\section*{Gain of a back-illuminated CCD from photon transfer}

\subsection*{Problem}

I want the system gain $K$, in digital numbers (DN) per electron, of a model back-illuminated astronomical CCD with square pixels of pitch $a=15\,\mu\mathrm{m}$. My lamp is steady but uncalibrated. I read a region of $500\times500$ pixels, $n=250000$ in all, through one amplifier and take five pairs of frames. Level 0 is a bias pair, with no charge in the pixels. Levels 1 to 4 are flat-field pairs of increasing exposure. For each pair I record the mean $\bar m$ over all pixels of both frames, and the sample variance $W$ of the pixel-by-pixel difference of the two frames. All sample variances have the divisor $n-1$. The readings are made up for this model device.

\begin{center}
\begin{tabular}{crr}
\hline
level $i$ & $\bar m_i$ (DN) & $W_i$ (DN$^2$) \\
\hline
0 & 1000.0 & 5.81 \\
1 & 2012.4 & 975.6 \\
2 & 5046.1 & 3899 \\
3 & 13093.5 & 11596 \\
4 & 37018.2 & 34641 \\
\hline
\end{tabular}
\end{center}

The exposure at level 4 lasts $t=10$ s, and one frame of that pair, taken by itself, has a sample variance over the pixels of $U=147000\,\mathrm{DN}^2$. I set myself five tasks.

\begin{enumerate}
\item[(a)] Derive the relation between the temporal variance and the mean of a pixel, and connect it to the readings.
\item[(b)] Find $K$ and its standard error.
\item[(c)] Find the read noise in electrons.
\item[(d)] Find the charge per pixel at level 4 and the rate at which it is collected per unit area.
\item[(e)] Find the pixel-to-pixel nonuniformity, and the gain I would infer if I mistook $U$ for a temporal variance.
\end{enumerate}

The model consists of the following premises, which are also the range of validity of the result.

\begin{enumerate}
\item The number of photons arriving in an exposure is Poisson distributed. Each photon, independently of the others and of the charge already stored, either puts one electron into one pixel or is lost. Dark electrons add an independent Poisson count to each pixel.
\item Charge is transferred without loss or multiplication. The amplifier is linear, with a gain $K$ and an offset $D_0$ common to all pixels and frames.
\item The read noise is Gaussian, with zero mean and standard deviation $s_d$ in electrons. It is independent of the charge and from one reading to the next.
\item The converter rounds to the nearest integer, in equal steps of 1 DN, and does not clip.
\item Different frames are independent, and the two frames of a pair have the same expected charge in each pixel.
\end{enumerate}

Electron counts and digital numbers are pure numbers, and I keep e and DN as labels. A Poisson count of mean $\mu$, in e, then has the variance $\mu\times1\,\mathrm{e}$, in $\mathrm{e}^2$. I leave this factor of $1\,\mathrm{e}$ implicit in formulas and write it out when I insert numbers. Angle brackets denote the expectation over repeated exposures.

\subsection*{Solution}

\subsubsection*{(a) The photon transfer relation}

\paragraph{Statistics of the charge.}
Let $\Lambda$ be the mean number of incident photons, and $P_j$ the probability that a given photon yields an electron in pixel $j$. This probability includes the losses at the back surface and any sideways diffusion of the electron on its way to the collecting well. One photon has the generating function $1+\sum_jP_j(z_j-1)$. For $M$ independent photons I raise it to the power $M$, and averaging over $M$ gives the joint generating function of the counts $N_j$:
\begin{equation}
\begin{aligned}
\Big\langle\prod_j z_j^{N_j}\Big\rangle
&=\sum_{M=0}^{\infty}\frac{e^{-\Lambda}\Lambda^M}{M!}\Big[1+\sum_jP_j(z_j-1)\Big]^M\\
&=\prod_j\exp\big[\Lambda P_j(z_j-1)\big].
\end{aligned}
\label{eq:gen}
\end{equation}
The result is a product of Poisson generating functions. The counts in different pixels are therefore independent and Poisson distributed, with means $\Lambda P_j$, whatever the losses and the diffusion. Dark electrons of mean number $\mu_d$ multiply the factor of a pixel by $\exp[\mu_d(z_j-1)]$, so its total count $N$ is again Poisson distributed:
\begin{equation}
\langle N\rangle=\operatorname{Var}N=\mu,\qquad \mu=\Lambda P_j+\mu_d .
\label{eq:poisson}
\end{equation}

\paragraph{Amplifier.}
The signal at the converter, in DN, is $y=x+g$. Here $x=D_0+KN$ comes from the charge, and $g$ is the Gaussian read noise, with standard deviation $\sigma=Ks_d$. The two parts are independent, so
\begin{equation}
\langle y\rangle=D_0+K\mu,\qquad \operatorname{Var}y=K^2\mu+\sigma^2 .
\label{eq:analog}
\end{equation}
The mean contains $K\mu$ and the variance contains $K^2\mu$, which lets me eliminate the unknown $\mu$.

\paragraph{Converter.}
The output is $D=y+q$, where $q$ is the rounding error. I write $m=\langle D\rangle$ for the mean and $V=\operatorname{Var}D$ for the temporal variance. Equation~\eqref{eq:analog} gives
\begin{equation}
\begin{aligned}
m&=D_0+K\mu+\langle q\rangle,\\
V&=K^2\mu+\sigma^2+2\operatorname{Cov}(y,q)+\langle q^2\rangle-\langle q\rangle^2 .
\end{aligned}
\label{eq:moments}
\end{equation}
I solve the first line for $K\mu$ and insert it in the second:
\begin{equation}
V=K(m-D_0)+K^2s_d^2+\frac1{12}+R,
\label{eq:full}
\end{equation}
with the remainder
\begin{equation}
R=2\operatorname{Cov}(y,q)+\Big(\langle q^2\rangle-\frac1{12}\Big)-\langle q\rangle^2-K\langle q\rangle .
\label{eq:rem}
\end{equation}

To bound $R$, I use the fact that $q$ is a function of $y$ with period 1, equal to $-y$ for $|y|<1/2$. The Fourier series of $q$ and of its square are
\begin{equation}
\begin{aligned}
q&=\sum_{k=1}^{\infty}\frac{(-1)^k}{\pi k}\sin 2\pi ky,\\
q^2&=\frac1{12}+\sum_{k=1}^{\infty}\frac{(-1)^k}{\pi^2k^2}\cos 2\pi ky .
\end{aligned}
\label{eq:fourier}
\end{equation}
The constant $1/12$ is the mean of $q^2$ over one step. At fixed $N$, the Gaussian averages over $g$ are
\begin{equation}
\begin{aligned}
\langle e^{2\pi iky}\rangle_g&=b_k\,e^{2\pi ikx},\qquad b_k=e^{-2\pi^2k^2\sigma^2},\\
\langle g\sin 2\pi ky\rangle_g&=2\pi k\sigma^2\,b_k\cos 2\pi kx .
\end{aligned}
\label{eq:gauss}
\end{equation}
Since $k^2\ge k$, a geometric series bounds the sum of the $b_k$:
\begin{equation}
\sum_{k=1}^{\infty}b_k\le T,\qquad T=\frac{1}{e^{2\pi^2\sigma^2}-1}.
\label{eq:T}
\end{equation}
Averaging the series~\eqref{eq:fourier} term by term, I find for every $N$
\begin{equation}
|\langle q\rangle_g|\le\frac{T}{\pi},\qquad
\Big|\langle q^2\rangle_g-\frac1{12}\Big|\le\frac{T}{\pi^2},\qquad
|\langle gq\rangle_g|\le2\sigma^2T .
\label{eq:three}
\end{equation}
These bounds survive the average over $N$. The covariance splits as $\operatorname{Cov}(y,q)=\operatorname{Cov}(x,\langle q\rangle_g)+\langle gq\rangle$. The standard deviation of $x$ is $K\sqrt\mu$, so the Cauchy--Schwarz inequality limits the magnitude of the first part to $K\sqrt\mu\,T/\pi$. Collecting the terms of Eq.~\eqref{eq:rem}, I obtain
\begin{equation}
|R|\le T\left[4\sigma^2+\frac{K(2\sqrt\mu+1)}{\pi}+\frac{1+T}{\pi^2}\right].
\label{eq:bound}
\end{equation}
The factor $T$ falls exponentially with $\sigma^2$. I now drop $R$ and $\langle q\rangle$, and I evaluate their bounds in part (d), once $K$, $\sigma$ and $\mu$ are known. What remains is the photon transfer relation
\begin{equation}
\boxed{\,V=K(m-D_0)+K^2s_d^2+\frac1{12}\,}
\label{eq:ptc}
\end{equation}
in which the last term is in $\mathrm{DN}^2$. Neither $\Lambda$ nor $P_j$ appears in it. The slope of variance against mean therefore gives $K$ without a calibrated light source. Because $D_0$ is the output at zero charge, the first term contains the shot noise of the dark electrons together with that of the photoelectrons.

\paragraph{From one pixel to a pair of frames.}
Equation~\eqref{eq:ptc} describes one pixel read many times, whereas my readings describe many pixels read twice. To connect them I take independent variables $X_j$ with means $c_j$ and variances $v_j$, and denote averages over the $n$ pixels by a bar. From $\sum_j(X_j-\bar X)^2=\sum_jX_j^2-n\bar X^2$ and $\operatorname{Var}\bar X=\bar v/n$, the expected sample variance is
\begin{equation}
\Big\langle\frac{1}{n-1}\sum_j(X_j-\bar X)^2\Big\rangle
=\bar v+\frac1{n-1}\sum_j(c_j-\bar c)^2 .
\label{eq:sample}
\end{equation}
For the difference of two frames, every $c_j$ is zero and $v_j$ is twice the temporal variance of pixel $j$. Hence $W/2$ is an unbiased estimate of the temporal variance averaged over the pixels. Equation~\eqref{eq:ptc} is linear, with the same coefficients for all pixels, so it also holds between the averaged variance and the averaged mean, even when the pixels collect unequal charges.

\subsubsection*{(b) The gain}

The bias mean $\bar m_0$ estimates $D_0$. For each level I define the signal $S_i=\bar m_i-\bar m_0$ and the variance $V_i=W_i/2$. The bias pair gives the intercept of Eq.~\eqref{eq:ptc}, $V_0=2.905\,\mathrm{DN}^2$, and each flat-field pair gives a slope
\begin{equation}
K_i=\frac{V_i-V_0}{S_i}.
\label{eq:slope}
\end{equation}
At level 1, for example,
\begin{equation}
K_1=\frac{(487.8-2.905)\,\mathrm{DN}^2}{1012.4\,\mathrm{DN}\times1\,\mathrm{e}}
=0.4790\,\mathrm{DN/e}.
\end{equation}
The four levels give the following values.

\begin{center}
\begin{tabular}{crrr}
\hline
level $i$ & $S_i$ (DN) & $V_i$ (DN$^2$) & $K_i$ (DN/e) \\
\hline
1 & 1012.4 & 487.8 & 0.4790 \\
2 & 4046.1 & 1949.5 & 0.4811 \\
3 & 12093.5 & 5798.0 & 0.4792 \\
4 & 36018.2 & 17320.5 & 0.4808 \\
\hline
\end{tabular}
\end{center}

For the error estimate I add the premise that the differences within a pair are Gaussian with a common variance. Then $(n-1)W/\langle W\rangle$ follows a chi-squared distribution with $n-1$ degrees of freedom, whose variance is $2(n-1)$. Every $V_i$ thus has the relative standard error
\begin{equation}
\epsilon=\sqrt{\frac{2}{n-1}}=0.283\,\%.
\end{equation}
The standard error of $S_i$ is $\sqrt{(V_i+V_0)/(2n)}$. Relative to $S_i$ it is less than $\epsilon/50$ at all four levels, and I treat the $S_i$ as fixed.

I take the plain average of the four slopes as my estimate of $K$. The five $V_i$ are independent, but $V_0$ enters all four slopes, so its contributions add before I square them:
\begin{equation}
K=\frac14\sum_{i=1}^4K_i,\qquad
(\delta K)^2=\frac{\epsilon^2}{16}\left(Q+V_0^2H^2\right),
\label{eq:mean}
\end{equation}
where $Q=\sum_{i=1}^4(V_i/S_i)^2$ and $H=\sum_{i=1}^4 1/S_i$. The result is
\begin{equation}
K=(0.4800\pm0.0007)\,\mathrm{DN/e},\qquad
\frac1K=2.083\,\mathrm{e/DN}.
\end{equation}
Each $K_i$ differs from the average by less than $\epsilon K=0.0014\,\mathrm{DN/e}$. The readings are therefore consistent with one straight line over a factor of 35.6 in signal.

\subsubsection*{(c) The read noise}

At zero signal, Eq.~\eqref{eq:ptc} gives $\sigma^2=V_0-1/12=2.822\,\mathrm{DN}^2$. Dividing $\sigma$ by the gain refers it to the input:
\begin{equation}
s_d=\frac{\sqrt{V_0-1/12}}{K}
=\frac{1.680\,\mathrm{DN}}{0.4800\,\mathrm{DN/e}}
=3.499\,\mathrm{e}.
\label{eq:read}
\end{equation}
Here $V_0$ enters both through the numerator and through $K$, with $\partial K/\partial V_0=-H/4$. First-order propagation of the five independent errors gives
\begin{equation}
\left(\frac{\delta s_d}{s_d}\right)^2
=\epsilon^2\left[V_0^2\left(\frac{1}{2\sigma^2}+\frac{H}{4K}\right)^2+\frac{Q}{16K^2}\right],
\end{equation}
so that $\delta s_d=0.007\,\mathrm{e}$. If I left the rounding term in, I would get $\sqrt{V_0}/K=3.551\,\mathrm{e}$. This exceeds $s_d$ by 1.5\,\%, which is more than five standard errors.

\subsubsection*{(d) The collected charge}

With the gain known, the first line of Eq.~\eqref{eq:moments} converts the signal at level 4 into a mean charge per pixel:
\begin{equation}
\mu_4=\frac{S_4}{K}=\frac{36018.2\,\mathrm{DN}}{0.4800\,\mathrm{DN/e}}=7.50 \times 10^{4}\,\mathrm{e}.
\end{equation}
The rate of collection per unit area, dark electrons included, is
\begin{equation}
\frac{\mu_4}{a^2t}
=\frac{7.50 \times 10^{4}\,\mathrm{e}}{2.25 \times 10^{-6}\,\mathrm{cm}^2\times10\,\mathrm{s}}
=3.33 \times 10^{9}\,\mathrm{e\,cm^{-2}\,s^{-1}}.
\end{equation}
In Eq.~\eqref{eq:gen}, $\Lambda$ and $P_j$ occur as a product. Doubling the photon number while halving every $P_j$ leaves the distribution of all readings unchanged. These data therefore fix the collected charge, but not the photon flux and the quantum efficiency separately.

I can now check the terms that I dropped. For $\sigma=1.680\,\mathrm{DN}$, Eq.~\eqref{eq:T} gives $T=6.5 \times 10^{-25}$, so $|\langle q\rangle|\le2.1 \times 10^{-25}\,\mathrm{DN}$. The bound~\eqref{eq:bound} increases with $\mu$, and the pixel average of $\sqrt\mu$ does not exceed the square root of the average of $\mu$. Inserting $\mu_4$ therefore covers all five levels and gives $|R|\le6.2 \times 10^{-23}\,\mathrm{DN}^2$. This is negligible beside the smallest standard error among the variances, $\epsilon V_0=0.0082\,\mathrm{DN}^2$, so my use of Eq.~\eqref{eq:ptc} is self-consistent.

\subsubsection*{(e) A single frame}

In a single frame the means $c_j=D_0+K\mu_j$ differ from pixel to pixel, and the second term of Eq.~\eqref{eq:sample} remains. I define the nonuniformity $p$ as the sample standard deviation of the expected charges $\mu_j$ divided by their average. For a frame with mean signal $S$ and averaged temporal variance $V$,
\begin{equation}
\langle U\rangle=V+p^2S^2 .
\label{eq:single}
\end{equation}
The readings at level 4 give
\begin{equation}
p=\frac{\sqrt{U-V_4}}{S_4}
=\frac{360.1\,\mathrm{DN}}{36018.2\,\mathrm{DN}}
=1.00\,\%.
\end{equation}
Using $U$ in place of $V_4$ in Eq.~\eqref{eq:slope} would give the apparent gain
\begin{equation}
K_{\mathrm{app}}=\frac{U-V_0}{S_4}=K_4+p^2S_4=4.08\,\mathrm{DN/e},
\end{equation}
which is 8.5 times the gain found in part (b). If $p$ is the same at all levels, the pattern term $p^2S^2$ equals the shot-noise term $KS$ at a charge $S/K=1/p^2=1.0 \times 10^{4}\,\mathrm{e}$ per pixel and exceeds it at larger charges. The pattern term cancels in the difference of two equal exposures, so the slope obtained from the pairs, $K=0.480\,\mathrm{DN/e}$, is the gain of the model CCD whatever the value of $p$.

The plot below shows the temporal variance $V=KS+V_0$ and the single-frame variance $V+p^2S^2$ against the signal on logarithmic axes, together with my readings, for $K=0.480\,\mathrm{DN/e}$, $V_0=2.905\,\mathrm{DN}^2$ and $p=1.00\,\%$ at all levels. The temporal variance rises from the floor set by read noise and rounding to the shot-noise line of unit slope, on which the four flat-field pairs lie. The single-frame curve, which passes through $U$ by my choice of $p$, follows it at small signals but bends towards a slope of 2 around $S=K/p^2=4800\,\mathrm{DN}$, where the pattern term overtakes the shot noise.

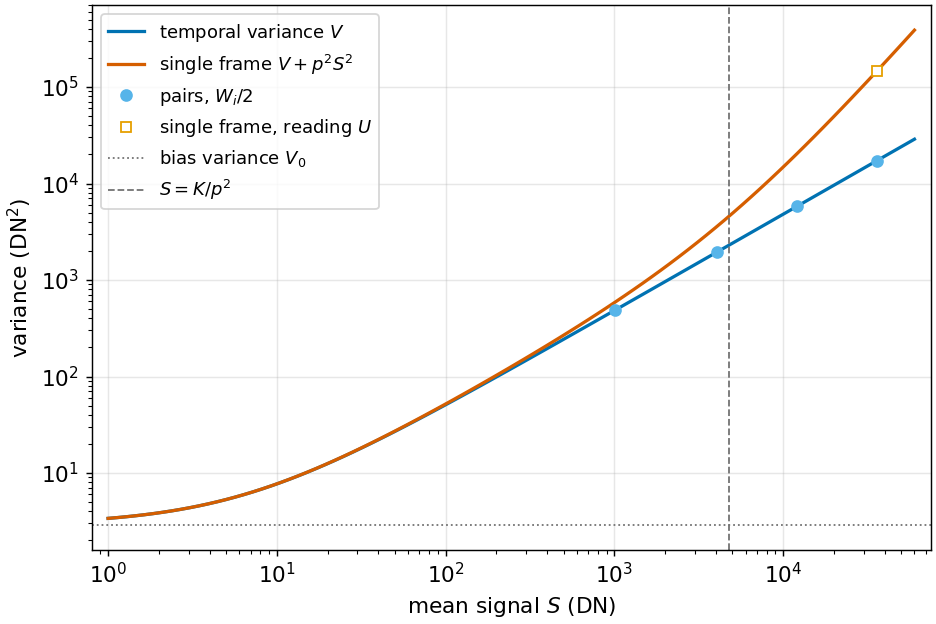

